Kinetic selection of hydride over fluoride: limits and scaling

**Model and premises**

A Si(111) surface in buffered HF of fixed composition carries hydride sites (fraction θ_H) and fluoride sites (fraction θ_F), with θ_H + θ_F = 1. Three processes act, each first order in its site fraction, with the solution activities absorbed in the rate constants:

- exchange of hydride for fluoride, rate constant k₁;
- the reverse exchange, rate constant k_r;
- removal of a fluorinated atom by attack on its polarized back bonds, rate constant k₂. It is taken as irreversible, and each removal returns one hydride site.

The balance is

dθ_F/dt = k₁(1 − θ_F) − (k₂ + k_r)θ_F.  (1)

Let ΔG be the free-energy change of the exchange from hydride to fluoride at the given activities. Detailed balance for this single step gives k₁/k_r = K = exp(−ΔG/kT), where k without index is Boltzmann's constant. A stronger Si–F bond makes ΔG more negative and K larger. The barriers E₁ and E₂ of k₁ and k₂ are held fixed while ΔG varies.

**Dimensional analysis**

The quantities k₁, k₂, k_r and t contain one dimension, time, so they form three independent groups: ρ = k₁/k₂, K and k₂t. The steady state has no t and depends on ρ and K. Setting (1) to zero gives θ_F/θ_H = k₁/(k₂ + k_r), or

θ_H/θ_F = 1/ρ + 1/K.  (2)

With equal prefactors A, ρ = exp(−ε), where ε = (E₁ − E₂)/kT. The two barriers then enter the steady composition through their difference.

**Bond strength: small and large K**

Expanding (2) gives

K ≫ ρ: θ_F/θ_H = ρ(1 − ρ/K + …),
K ≪ ρ: θ_F/θ_H = K(1 − K/ρ + …).

The first regime is kinetic selection: as K → ∞,

θ_F = k₁/(k₁ + k₂), θ_F/θ_H = exp[−(E₁ − E₂)/kT],  (3)

and the bond strength drops out. The second regime is exchange equilibrium. The crossover K = ρ lies at ΔG = E₁ − E₂. For E₁ > E₂ the exchange must therefore be uphill by the full barrier difference before the equilibrium term equals the kinetic one.

The remaining limits take K → ∞.

**Rate ratio: small and large ρ**

From θ_F = ρ/(1 + ρ),

ρ ≪ 1: θ_F = ρ − ρ² + …,
ρ ≫ 1: θ_F = 1 − 1/ρ + ….

The removal rate per site is w = k₂θ_F = k₁k₂/(k₁ + k₂). It tends to k₁(1 − ρ) for small ρ and to k₂(1 − 1/ρ) for large ρ, so the slower step sets it. Differentiating ln w with respect to −1/kT gives the apparent activation energy

E_app = θ_H E₁ + θ_F E₂,  (4)

which passes from E₁ to E₂ across ρ = 1.

**Temperature and prefactors**

For equal prefactors θ_F = 1/(1 + exp ε). With E₁ > E₂,

low temperature, ε ≫ 1: θ_F = exp(−ε) − exp(−2ε) + …,
high temperature, ε ≪ 1: θ_F = 1/2 − ε/4 + ε³/48 − ….

The scale between them is ε = 1, or T = (E₁ − E₂)/k. Hydride stays in the majority at every finite temperature. Reversing the sign of E₁ − E₂ interchanges θ_F and θ_H.

If the prefactors differ by a = A₁/A₂, then ρ = a exp(−ε). Small a favours hydride, large a favours fluoride, and the crossover is a = exp(ε).

**Time: short and long immersion**

Let the surface start fully fluorinated. With λ = k₁ + k₂ and steady value θ_s = k₁/λ, equation (1) gives

θ_F(t) = θ_s + (1 − θ_s)exp(−λt).  (5)

For λt ≪ 1 this is 1 − k₂t + k₂λt²/2 − …. For λt ≫ 1 the correction to θ_s is the exponential term. For ρ < 1 the two terms of (5) are equal at

t_c = ln(1/ρ)/λ,  (6)

which for equal prefactors is ε/λ.

**Numbers at 40 °C**

The model uses assumed barriers E₁ = 0.75 eV and E₂ = 0.60 eV, an assumed common prefactor A = 10¹⁰ s⁻¹ and an assumed ΔG = −0.5 eV. The results are the model's.

- Rate constants: k₁ = 0.00850 s⁻¹ and k₂ = 2.21 s⁻¹.
- Selection: ε = 5.56 and ρ = 0.00385, so θ_F = 0.00384. The surface is in the small-ρ regime.
- Bond strength: K = 1.11 × 10⁸, and the reverse exchange lowers θ_F/θ_H by the fraction ρ/(K + ρ) = 3.46 × 10⁻¹¹. Weakening the bond until ΔG = 0 raises this fraction to 0.00384. The crossover requires ΔG = 0.150 eV.
- Temperature: d ln ρ/dT = ε/T = 0.0178 K⁻¹. The scale ε = 1 lies at 1740 K, a formal extrapolation of the rate laws.
- Prefactors: fluoride would reach half coverage at A₁/A₂ = 259.
- Removal: w = 0.00847 s⁻¹ per site, with E_app = 0.7494 eV.
- Time: 1/λ = 0.451 s and t_c = 2.51 s.

At these parameters hydride dominates although the exchange equilibrium alone would favour fluoride by the factor K. The rate constant for back-bond attack on a fluoride site exceeds that for exchange at a hydride site, k₂ > k₁.

ΔG is varied in the plot of the steady ratio θ_F/θ_H from (2), with E₁ = 0.75 eV, E₂ = 0.60 eV, equal prefactors and a temperature of 40 °C held fixed. The full result follows the flat kinetic limit ρ while ΔG lies well below E₁ − E₂ = 0.150 eV, and falls with the equilibrium limit K well above it. Where the two limits cross, the full ratio is half of either.

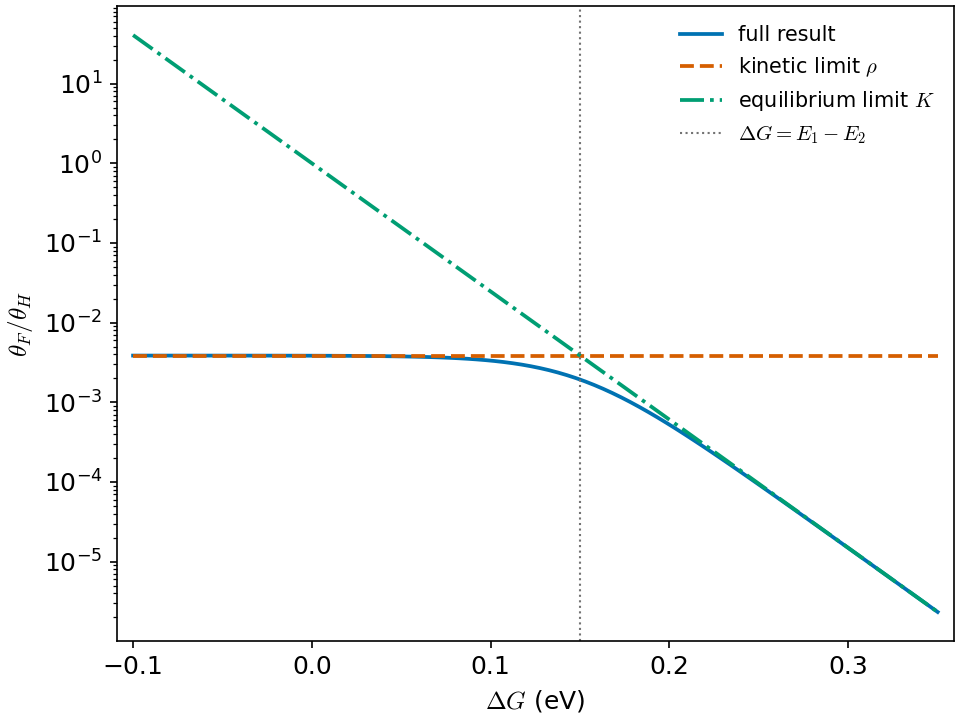

